Question: What is the conductivity of porous silicon above 2/3 porosity?

I have a porous silicon layer of porosity P = 0.8 under a spiral inductor at 5 GHz. For spherical silicon grains and empty pores, the Bruggeman model gave me a low-frequency conductivity σ_Si(1 − 3P/2). At my porosity that is -0.2 σ_Si, which is negative. Is the layer simply lossless, or is there a loss that this formula misses? And how does it scale with frequency, porosity and the conductivity of the silicon?

Answer:

The linear formula holds up to P = 2/3. Above that, the dc conductivity is zero, but the ac loss is not. Displacement current crosses the pores and drives ohmic current inside the silicon. Well below the crossovers found below, the result for P > 2/3 is

σ_eff = [9P(1 − P)/(3P − 2)³] (ωε0)²/σ_Si.

This loss grows as frequency squared and falls as the grains become more conductive.

1. MODEL AND DIMENSIONAL ANALYSIS

Take the time factor e^{iωt} and the complex conductivities

y_Si = σ_Si + iωε0ε_Si,   y_p = iωε0.

The grains have a real, frequency-independent conductivity σ_Si and relative permittivity ε_Si. The pores are lossless. The effective medium has y = σ_eff + iωε0ε′. The symmetric Bruggeman condition for isotropic spherical inclusions of both phases is

(1 − P)(y_Si − y)/(y_Si + 2y) + P(y_p − y)/(y_p + 2y) = 0.

No length appears here, because the fields inside and around each grain are treated as quasi-static. The premise is |γ|a ≪ 1, where a is the grain size and |γ| = √(ωμ0|y_Si|). For an assumed a = 10 nm, and the assumed σ_Si = 100 S/m and ε_Si = 12 used for the numbers below, |γ|a = 2.0 × 10⁻⁵.

The remaining variables leave three dimensionless parameters:

P,   ε_Si,   w = ωε0/σ_Si.

Hence σ_eff/σ_Si is a function of these three. Frequency and grain conductivity enter through their ratio.

Now set u = y/y_Si, q = y_p/y_Si = 1/(ε_Si − i/w), and δ = 3P − 2. Clearing the denominators gives

2u² − bu − q = 0,   b = −δ + (1 + δ)q,
u = [b + √(b² + 8q)]/4.

The plus sign gives u = 1 at P = 0 and u = q at P = 1, as required for solid silicon and for empty space. For ε_Si ≥ 1 and finite w > 0, the radicand has a positive imaginary part throughout 0 ≤ P ≤ 1, so the principal square root connects these two ends continuously.

2. SMALL w: THREE DIFFERENT LAWS

At w = 0 we have q = 0 and u = (−δ + |δ|)/4. Therefore

P < 2/3:  σ_eff = σ_Si(1 − 3P/2)
P ≥ 2/3:  σ_eff = 0.

The negative value in the question comes from continuing the first branch past its zero.

For the corrections, insert a power series in q into the quadratic and match orders. With

K = 9P(1 − P)/|3P − 2|³,

the result on the two sides of the threshold is

P > 2/3:  u = q/δ − Kq² + …
P < 2/3:  u = |δ|/2 + [9P(1 − P)/(2|δ|)]q − Kq² + …

Multiply by y_Si and use y_Si q = y_p. The linear term in y_p is imaginary, so it changes the permittivity. The quadratic term contains y_p² = −(ωε0)², so it produces loss:

σ_eff/σ_Si = max(0, 1 − 3P/2) + Kw² + O(w⁴).

The same K appears on both sides. The corresponding permittivities at w → 0 are

P > 2/3:  ε′ = 1/(3P − 2)
P < 2/3:  ε′ = ε_Si(1 − 3P/2) + 9P(1 − P)/[2(2 − 3P)].

Above threshold, ε_Si has dropped out of both leading terms: the grains act as conductors separated by pores. The loss tangent σ_eff/(ωε0ε′) is then Kδw, which is linear in frequency.

At P = 2/3 the coefficient K diverges, and the expansion must be redone. With δ = 0,

u = √(q/2) + q/4 + …

so that, for small w,

σ_eff = ½√(σ_Si ωε0),
ε′ = 1/(2√w) + 1/4 + …

The conductivity at the threshold therefore grows as the square root of frequency.

3. HOW WIDE IS THE THRESHOLD?

Let both δ and w tend to zero at fixed z = δ/√(8w) and fixed ε_Si. The quadratic then gives

σ_eff/σ_Si = √(w/2) · [−z + Re√(z² + i)].

For large negative z this is |δ|/2. At z = 0 it is √w/2. For large positive z it is 2w²/δ³. These are the three laws of section 2 near the threshold. Taking |z| = 1 as the crossover gives

|P − 2/3| = √(8w)/3.

At a given porosity, the same condition gives a frequency

f_1 = σ_Si(3P − 2)²/(16πε0).

The square-root law occupies the range δ²/8 ≪ w ≪ 1/ε_Si. This range exists if δ² ≪ 8/ε_Si.

4. LARGE w: THE GRAINS BECOME DIELECTRIC

When w ≫ 1/ε_Si, displacement current dominates inside the grains too. Let ε_∞ be the effective permittivity for lossless grains:

ε_∞ = (B + R)/4,   B = 1 + δ − δε_Si,   R = √(B² + 8ε_Si).

Loss enters by replacing ε_Si with ε_Si − i/w. Expand ε_∞ about the real value ε_Si, and write G = dε_∞/dε_Si. Differentiating the quadratic gives

G = (1 − δε_∞)/R,   dR/dε_Si = 4G + δ,
dG/dε_Si = −2G(2G + δ)/R.

One further derivative supplies the leading correction to the conductivity:

σ_eff = σ_Si G [1 − (2G + δ)(4G + δ)/(R²w²) + …],
ε′ = ε_∞ + G(2G + δ)/(Rw²) + …

Thus σ_eff tends to a plateau Gσ_Si, even at porosities where the dc conductivity is zero.

The permittivity of the grains has its own two limits on this plateau:

• Small contrast, ε_Si → 1: ε_∞ = 1 + (1 − P)(ε_Si − 1) − P(1 − P)(ε_Si − 1)²/3 + …, so G = (1 − P)[1 − 2P(ε_Si − 1)/3 + …].

• Large contrast, ε_Si ≫ 8/δ² with P > 2/3: put q = 1/ε_Si in the series of section 2. Then ε_∞ = 1/δ − K/ε_Si + … and G → K/ε_Si².

5. THE TWO ENDS OF THE POROSITY SCALE

For P → 0, expanding the root gives

y/y_Si = 1 − 3P(1 − q)/(2 + q) + …

At q = 0 the slope is −3/2, the slope of the dc law.

For P → 1, let s = 1 − P be the small silicon fraction. Then

y/y_p = 1 + 3s(1 − q)/(1 + 2q) + …
σ_eff = 9s σ_Si w²/[1 + (ε_Si + 2)²w²] + …

In this dilute limit, the crossover from the w² law to the plateau lies at w = 1/(ε_Si + 2).

6. WHERE THE LOSS TURNS OVER

For 2/3 < P < 1, the low-frequency law Kw² meets the plateau G at w = √(G/K). This can be read in two ways.

At fixed σ_Si, the corner frequency is

f_× = (σ_Si/2πε0)√(G/K).

At fixed frequency, the corresponding grain conductivity is

σ_× = ωε0√(K/G).

For σ_Si ≪ ωε0ε_Si, the loss is Gσ_Si and rises with grain conductivity. For σ_Si much larger than both ωε0ε_Si and 8ωε0/(3P − 2)², it is K(ωε0)²/σ_Si and falls with it. In between there is a maximum. Making the silicon more resistive can therefore raise or lower the loss, depending on the side of the maximum from which you start.

The effective conductivity σ_eff is plotted against the grain conductivity σ_Si, with P = 0.8, f = 5 GHz and ε_Si = 12 held fixed. The full result follows Gσ_Si on the resistive side and K(ωε0)²/σ_Si on the conductive side. Its maximum lies near the crossing of these two lines, and below both of them.

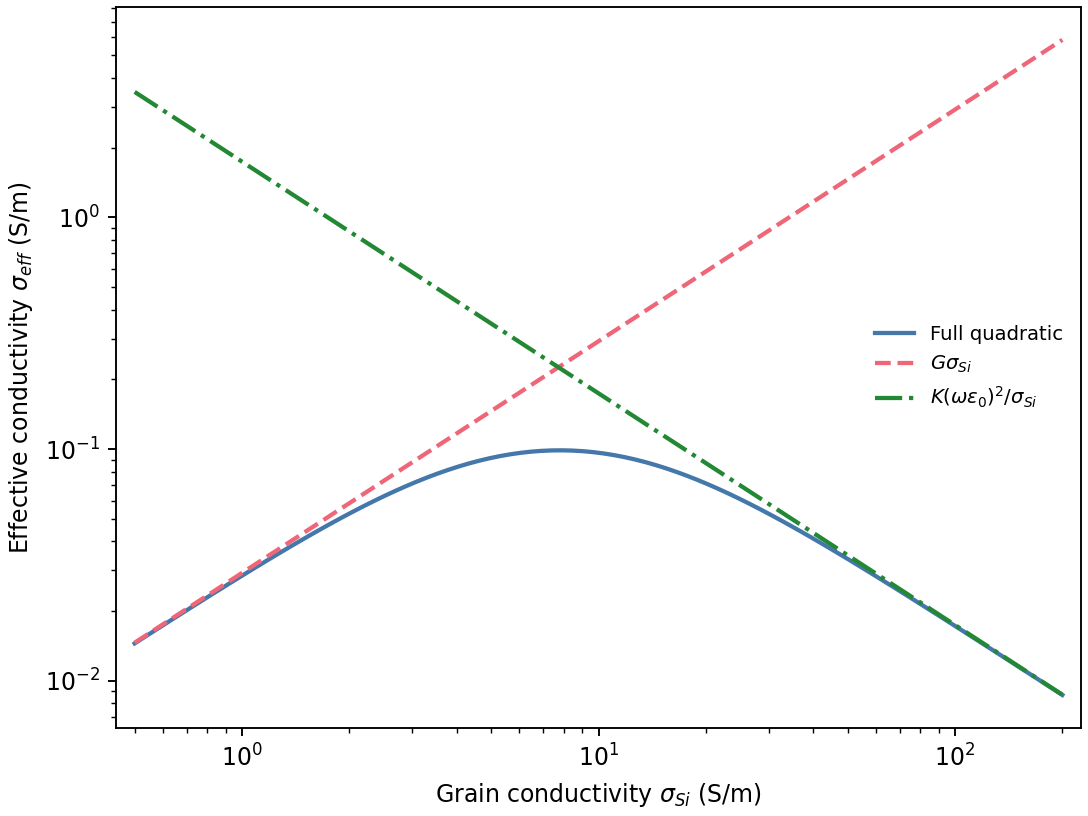

7. NUMBERS FOR YOUR LAYER

Use P = 0.8, f = 5 GHz, and the assumed grain values σ_Si = 100 S/m and ε_Si = 12. These are model parameters, so the results describe the model layer.

• Frequency parameter: w = 0.00278
• Distance from threshold: δ = 0.40
• Loss coefficient: K = 22.5
• Half-width of the threshold region in porosity: 0.0497
• Your distance from 2/3 in porosity: 0.133

The layer lies outside the threshold region. Its crossover frequencies are

f_1 = 36.0 GHz
f_× = 64.8 GHz
σ_Si/(2πε0ε_Si) = 150 GHz, where conduction and displacement currents in the grains are equal.

The operating frequency is below all three. The leading law gives σ_eff = 0.0174 S/m. The full quadratic gives

σ_eff = 0.0172 S/m,
1/σ_eff = 58.0 Ω m,
ε′ = 2.49,
loss tangent = 0.0249.

The time-averaged heating per volume is ½σ_eff|E|², where E is the macroscopic field amplitude. At equal field and frequency, the porous layer therefore dissipates 1.72 × 10⁻⁴ times as much per volume as solid silicon with the same σ_Si.

For a block of area A and thickness h between equipotentials, the conductance is σ_eff A/h and the susceptance is ωε0ε′A/h. Its quality factor is 40.2, independent of A and h. This is the quality factor of the porous block, not of the inductor.

Now keep the frequency and porosity fixed, and vary the assumed grain conductivity:

σ_Si = 1 S/m:  σ_eff = 0.0284 S/m
σ_Si = 10 S/m:  σ_eff = 0.0964 S/m
σ_Si = 100 S/m:  σ_eff = 0.0172 S/m
σ_Si = 1000 S/m:  σ_eff = 0.00174 S/m

The two asymptotes meet at σ_× = 7.72 S/m. A numerical search over the range of this list puts the maximum at σ_Si = 7.79 S/m, where σ_eff = 0.0988 S/m.

So your layer has no dc path in this model, but it does have a finite microwave loss. With the assumed grains it sits on the conductive side of the maximum, where σ_eff ≈ K(ωε0)²/σ_Si: doubling the frequency multiplies the leading loss by four, and doubling the grain conductivity halves it.